# How warm may the wall of a deep via be?

A deep via hole is etched in silicon while a precursor adsorbs on its side wall and passivates it. The wall has to stay cold enough for the adsorbed layer to survive. The task is to find the highest wall temperature at which the steady coverage is at least $c$ everywhere on the wall, down to a depth where the precursor flux has fallen tenfold.

## Premises and symbols

- $\theta$ is the fraction of adsorption sites that are occupied, and $N$ is the number of sites per unit wall area.
- $J$ is the number of precursor molecules that strike unit wall area per unit time. It is $J_m$ at the mouth, does not increase with depth, and is $J_d=J_m/r$ at the deepest wall considered, with $r=$ 10.
- A molecule that strikes an empty site sticks with probability $s$; one that strikes an occupied site does not stick.
- Desorption is first order, with rate constant $\nu e^{-E/kT}$, where $E>0$ is the desorption energy per molecule, $\nu$ the prefactor and $k$ the Boltzmann constant. It is the one loss in the model.
- $T$, $E$, $\nu$, $N$ and $s$ are the same all along the wall, and $J$ and $s$ do not depend on $T$.

The numbers describe a model precursor. Its assumed parameters are $E=$ 0.4 eV, $\nu=$ 10¹³ s$^{-1}$, $N=$ 10¹⁵ cm$^{-2}$, $s=$ 0.1 and $J_m=$ 10¹⁷ cm$^{-2}$ s$^{-1}$. The required coverage is $c=$ 0.9.

## The coverage law

**Stop and predict.** Which two terms change the number of adsorbed molecules per unit area, and how does each depend on $\theta$?

Adsorption needs an empty site, so it contributes $sJ(1-\theta)$. Desorption needs an occupied one, so it removes $\nu N\theta e^{-E/kT}$. Hence

$$N\frac{d\theta}{dt}=sJ(1-\theta)-\nu N\theta\,e^{-E/kT}.$$

With $a=sJ/N$ and $b=\nu e^{-E/kT}$, a wall that is bare at $t=0$ follows

$$\theta(t)=\frac{a}{a+b}\left[1-e^{-(a+b)t}\right].$$

The exponential dies out, which leaves the steady coverage

$$\theta=\frac{sJ}{sJ+\nu N e^{-E/kT}}.$$

## An attempt that is wrong

**This attempt is wrong, and so is its answer.** Read it as a suspect, and look for the line that fails.

> **Wrong line 1.** The precursor enters with flux $J_m$, so put $J=J_m$ in the coverage law for the wall.
>
> **Wrong line 2.** The condition $\theta\ge c$ becomes
> $$sJ_m(1-c)\ge c\,\nu N e^{-E/kT}.$$
>
> **Wrong line 3.** Solving for the temperature gives
> $$T\le T_m=\frac{E}{kL_m},\qquad L_m=\ln\frac{\nu N c}{sJ_m(1-c)}.$$
>
> **Wrong line 4.** Here $L_m=$ 29.8, so the whole wall keeps its coverage up to $T_m=$ 155.62 K.

## The symptom

**Stop and predict.** Hold the wall at $T_m$ and go down to the deepest point. Suppose the coverage there were $c$. Would the layer grow, stay or shrink?

Compare the two terms of the rate equation at that point:

- Gain: $sJ_d(1-c)=$ 1.00 × 10¹⁴ cm$^{-2}$ s$^{-1}$.
- Loss: $c\,\nu N e^{-E/kT_m}=$ 1.00 × 10¹⁵ cm$^{-2}$ s$^{-1}$.

The loss is $r$ times the gain, so the layer shrinks. To find where it settles, use the definition of $T_m$, which says that

$$\nu N e^{-E/kT_m}=\frac{sJ_m(1-c)}{c}.$$

Put this and $J=J_m/r$ into the coverage law and cancel $sJ_m$:

$$\theta_d(T_m)=\frac{1/r}{1/r+(1-c)/c}=\frac{c}{c+r(1-c)}.$$

The value is 0.474, below the required 0.9. The temperature that was said to protect the whole wall fails at its deepest point.

## The faulty line

**Stop and predict.** Which of the four lines would you strike out?

It is line 1. The balance in line 2 and, since $L_m>0$ here, the algebra in line 3 are sound for a piece of wall that receives $J_m$. Line 1 applies them to every piece of wall, although the deeper pieces receive less. Line 4 inherits the fault when it speaks of the whole wall.

## The mended derivation

**Step 1: find the piece of wall that sets the limit.**

**Stop and predict.** At a common temperature, does the coverage rise or fall with $J$?

Differentiating the coverage law at fixed $T$ gives

$$\frac{\partial\theta}{\partial J}=\frac{\theta(1-\theta)}{J}>0.$$

The coverage rises with the flux, so it is lowest where the flux is lowest. That is the deepest wall, with $J=J_d$. If $\theta\ge c$ holds there, it holds everywhere above.

**Step 2: find the direction of the temperature limit.** Differentiating at fixed $J$ gives

$$\frac{\partial\theta}{\partial T}=-\theta(1-\theta)\frac{E}{kT^2}<0.$$

Warming lowers the coverage, so if the condition limits the temperature, the limit is a maximum.

**Step 3: write the condition at the deepest wall.** Multiply $\theta\ge c$ by the positive denominator of the coverage law:

$$sJ_d\ge c\,sJ_d+c\,\nu N e^{-E/kT}.$$

Collect the flux terms on the left and divide by the positive quantity $sJ_d(1-c)\,e^{-E/kT}$:

$$e^{E/kT}\ge\frac{\nu N c}{sJ_d(1-c)}.$$

**Step 4: take the logarithm.** It is an increasing function, so the inequality keeps its direction:

$$\frac{E}{kT}\ge L_d,\qquad L_d=\ln\frac{\nu N c}{sJ_d(1-c)}=L_m+\ln r.$$

**Stop and predict.** What must be known about $L_d$ before you divide by it?

Its sign. If $L_d\le 0$, the inequality holds at every positive temperature, and the model sets no maximum. If $L_d>0$, division gives

$$\boxed{T\le T_d=\frac{E}{k\,\ln\!\left[\dfrac{\nu N c}{sJ_d(1-c)}\right]}}$$

**Step 5: put in the numbers.** The logarithm is $L_d=$ 32.1, which is positive, and the limit is $T_d=$ 144.47 K. Put back into the coverage law with $J=J_d$, this temperature returns a coverage of 0.900, as required.

## The size of the error

**Stop and predict.** The flux was wrong by a factor of ten. Is the temperature wrong by a factor of ten as well?

The flux stands inside a logarithm, so its factor becomes an added term. In reciprocal temperatures,

$$\frac{1}{T_d}-\frac{1}{T_m}=\frac{k\ln r}{E}.$$

Multiplying by $T_mT_d$ gives the error in the limit:

$$T_m-T_d=\frac{kT_mT_d\ln r}{E}.$$

For the model precursor this is 11.15 K. The wrong limit is too high by that amount. Relative to the right limit the error is

$$\frac{T_m-T_d}{T_d}=\frac{\ln r}{L_m},$$

or 7.72 %.

The coverage shows what those degrees cost. Each row of the table is a place on the wall, labelled by the factor by which the flux has fallen there.

| Fall in flux | Coverage at $T_m$ (wrong limit) | Coverage at $T_d$ (right limit) |
|---|---|---|
| 1 (mouth) | 0.900 | 0.989 |
| 2 | 0.818 | 0.978 |
| 5 | 0.643 | 0.947 |
| 10 (deepest wall) | 0.474 | 0.900 |

At $T_m$ the mouth just meets the requirement, and every place with a smaller flux misses it. At $T_d$ the deepest wall just meets it, and every place with a larger flux exceeds it.

The plot below shows the steady coverage against the wall temperature at the mouth and at the deepest wall, with $E=$ 0.4 eV, $\nu=$ 10¹³ s$^{-1}$, $N=$ 10¹⁵ cm$^{-2}$, $s=$ 0.1, $J_m=$ 10¹⁷ cm$^{-2}$ s$^{-1}$ and $r=$ 10 held fixed. Both curves fall as the wall warms, but the one for the deepest wall reaches the required coverage already at $T_d$, and the one for the mouth only at $T_m$. Between these two temperatures the mouth still meets the requirement while the deepest wall misses it.

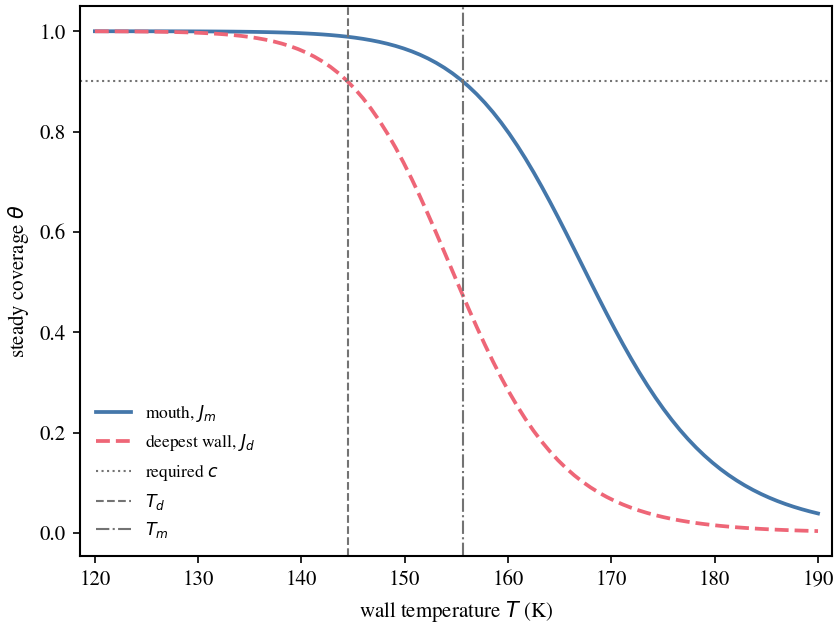

## How long until the steady state?

The limit concerns the steady coverage, so the time to approach it matters. The rate equation gives the time constant $\tau=1/(a+b)$.

**Stop and predict.** At the deepest wall and at $T_d$, can $\tau$ be written without the desorption energy?

It can. The steady coverage there is $c=a/(a+b)$, so $a+b=a/c$ and

$$\tau_d=\frac{c}{a}=\frac{cN}{sJ_d}.$$

This is 0.900 s for the model precursor. The steady limit describes exposures that are long compared with this time.

## Try it yourself

**1. Let the flux fall tenfold once more.** Does the limit drop by the same number of kelvins again?

*Answer.* The reciprocal temperature rises by the same step $k\ln r/E$, but the drop in kelvins is this step times the product of the two limiting temperatures. That product is now smaller. The new limit is 134.81 K, and the second drop is 9.66 K, against 11.15 K for the first.

**2. Double $E$ and keep everything else.** What happens to the error?

*Answer.* Neither $L_m$ nor $L_d$ contains $E$, so both limits double. The error in kelvins doubles too, while the relative error $\ln r/L_m$ stays the same.

**3. Keep the wall at $T_m$ and raise the mouth flux instead.** By what factor must it rise, if the ratio $J_d/J_m$ stays fixed?

*Answer.* By the factor $r$. The deepest wall then receives the flux that the mouth received before, and its limit becomes the old $T_m$.

**4. Suppose $L_m\le 0$ but $L_m+\ln r>0$.** What would the wrong attempt conclude?

*Answer.* If it checked the sign of $L_m$ before dividing, it would find no maximum temperature, because the mouth meets the requirement at every temperature. The deepest wall still has the finite limit $T_d=E/[k(L_m+\ln r)]$. In this case the slip hides the limit altogether.